Question: Overlay from two polarisations on a metal grating. When does the slope work?

I have two targets, each a resist grating over a metal grating of the same pitch P. The upper grating is deliberately shifted by +d in one target and by −d in the other. I record the diffraction asymmetries A₊ and A₋ in two polarisations. The metal grating is itself asymmetric and adds an offset C. I was told to plot A₊ against A₋ and take overlay from the slope. Why does C drop out, and what limits the result?

Answer:

C drops out if it is the same in both polarisations while the sensitivity K differs. The limits then come from noise, from any change in C, and from the finite pitch.

THE RESULT

Let A be the intensity of order +1 minus that of order −1, divided by a fixed reference intensity. Overlay OV is the displacement of the upper grating, positive in the direction of +d, with d > 0. For polarisation i = 1, 2 the linear model is

A₊ᵢ = Kᵢ(OV + d) + C
A₋ᵢ = Kᵢ(OV − d) + C

Write Δ for polarisation 1 minus polarisation 2. Subtraction removes C:

ΔA₊ = ΔK(OV + d),  ΔA₋ = ΔK(OV − d)

The slope is s = ΔA₊/ΔA₋ = (OV + d)/(OV − d), so

OV = d(s + 1)/(s − 1) = d(ΔA₊ + ΔA₋)/(ΔA₊ − ΔA₋)

This needs ΔK ≠ 0. The second form stays finite at OV = d, where s diverges.

The plot below shows A₊ against A₋ in the linear model, with C = 0.006 and with C = 0, for the assumed values OV = 4 nm, d = 20 nm, K₁ = 0.004 nm⁻¹ and K₂ = 0.0015 nm⁻¹. In each pair, the upper left point is polarisation 1 and the lower right point is polarisation 2. The offset moves both points by the same amount along both axes, so the line shifts but keeps its slope of −1.50.

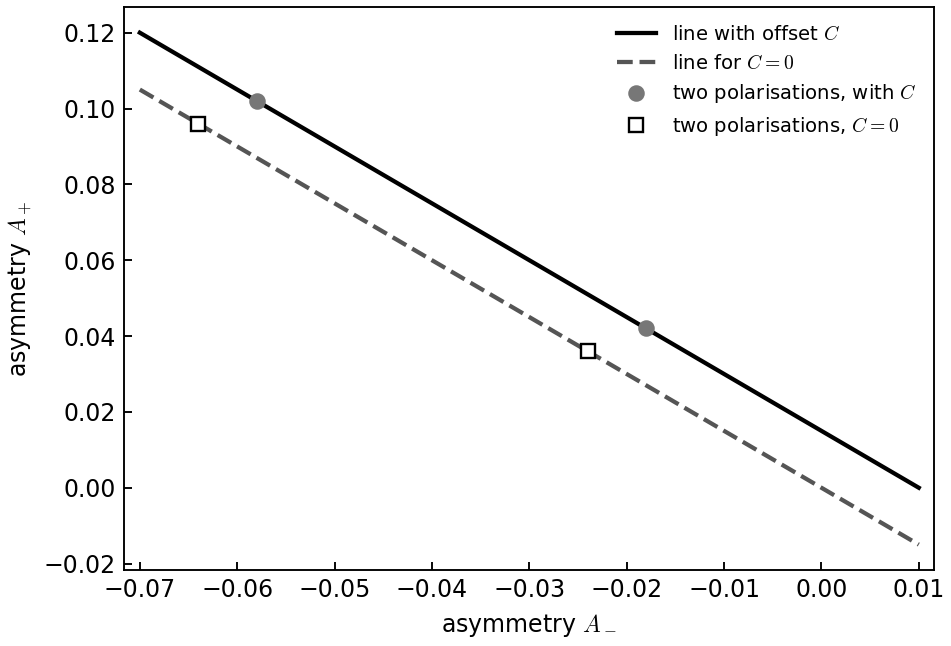

DIMENSIONAL ANALYSIS

A and C are pure numbers and K is an inverse length. Divided by K₁d, the readings depend on three dimensionless groups: r = OV/d, ρ = K₂/K₁ and C/(K₁d). The slope depends on r alone:

|r| ≪ 1: s ≈ −1 − 2r − 2r²
|r| ≫ 1: s ≈ 1 + 2/r + 2/r²

The crossover is at |r| = 1, where s is zero (r = −1) or infinite (r = +1).

NOISE: THE ROLES OF d AND K

Give each of the four readings an independent error of standard deviation σ, with σ ≪ d|ΔK|. Linearising the estimator gives

σ_OV = (σ/|ΔK|) √(1 + OV²/d²)

- Large d (d ≫ |OV|): σ_OV ≈ (σ/|ΔK|)(1 + OV²/2d²).
- Small d (d ≪ |OV|): σ_OV ≈ (σ|OV|/(d|ΔK|))(1 + d²/2OV²).
- The two leading terms cross at d = |OV|.

At fixed K₁, the noise scales as 1/|1 − ρ|. This is 1 + ρ for small |ρ| and (1 + 1/ρ)/|ρ| for large |ρ|. It diverges at ρ = 1, where the two polarisations carry the same information. Opposite signs of K help: ρ = −1 halves the noise relative to ρ = 0.

OFFSET: THE ROLE OF C

Polarisation 1 alone, with C ignored, gives d(A₊ + A₋)/(A₊ − A₋) = OV + C/K₁. The slope removes this bias but can amplify noise. Comparing mean square errors to leading order in σ, with C of order σ, puts the crossover at

|C*| = σ √[(1 + r²)(1/(1 − ρ)² − 1/2)],  for |1 − ρ| < √2

Above |C*| the slope wins.

If C differs between polarisations by ΔC, the slope returns OV + ΔC/ΔK. To leading order in σ, this bias overtakes the noise at |ΔC| = σ√(1 + r²). It overtakes the single-polarisation bias C₁/K₁ at |ΔC| = |C₁(1 − ρ)|. In particular, a part of C proportional to K, say gK, shifts the answer by g. Two distinct points fit a line perfectly, so the fit residual cannot reveal any of this.

PITCH: THE ROLE OF P

Now replace the linear response by its first harmonic, A± = (K/q) sin[q(OV ± d)] + C, with q = 2π/P and both |OV| and d below P/4. The linear formula then returns

d tan(qOV)/tan(qd) ≈ OV[1 + q²(OV² − d²)/3]

The approximation is for large P. At the other end, as d approaches P/4, the returned value tends to d(π/2 − qd) tan(qOV), which vanishes. The leading pitch bias equals the noise at

P* = 2π √[|OV(d² − OV²)|/(3σ_OV)]

Within this harmonic model the bias is removed by OV = (1/q) arctan[tan(qd)(s + 1)/(s − 1)].

NUMBERS

All inputs here are assumed parameters of a model metal grating: P = 600 nm, d = 20 nm, OV = 4 nm, K₁ = 0.004 nm⁻¹, K₂ = 0.0015 nm⁻¹, C = 0.006 and σ = 0.0002. The noise-free linear readings are:

Polarisation 1: A₊ = 0.102, A₋ = −0.0580
Polarisation 2: A₊ = 0.0420, A₋ = −0.0180

- Slope: s = −1.50, giving OV = 4 nm.
- Each polarisation alone: 5.50 nm and 8 nm.
- Noise of the slope result: 0.0816 nm.
- Offset crossover: |C*| = 2.93 × 10⁻⁴. The assumed C lies above it, so the slope wins over polarisation 1 alone.
- An assumed ΔC of 0.0005 would shift the result by 0.200 nm, more than the noise.
- Pitch bias in the harmonic model: −0.0564 nm, smaller in size than the noise. The crossover pitch is P* = 498 nm.

For this model grating, then, the equality of C in the two polarisations is the premise to secure first: the assumed ΔC costs more than either noise or pitch.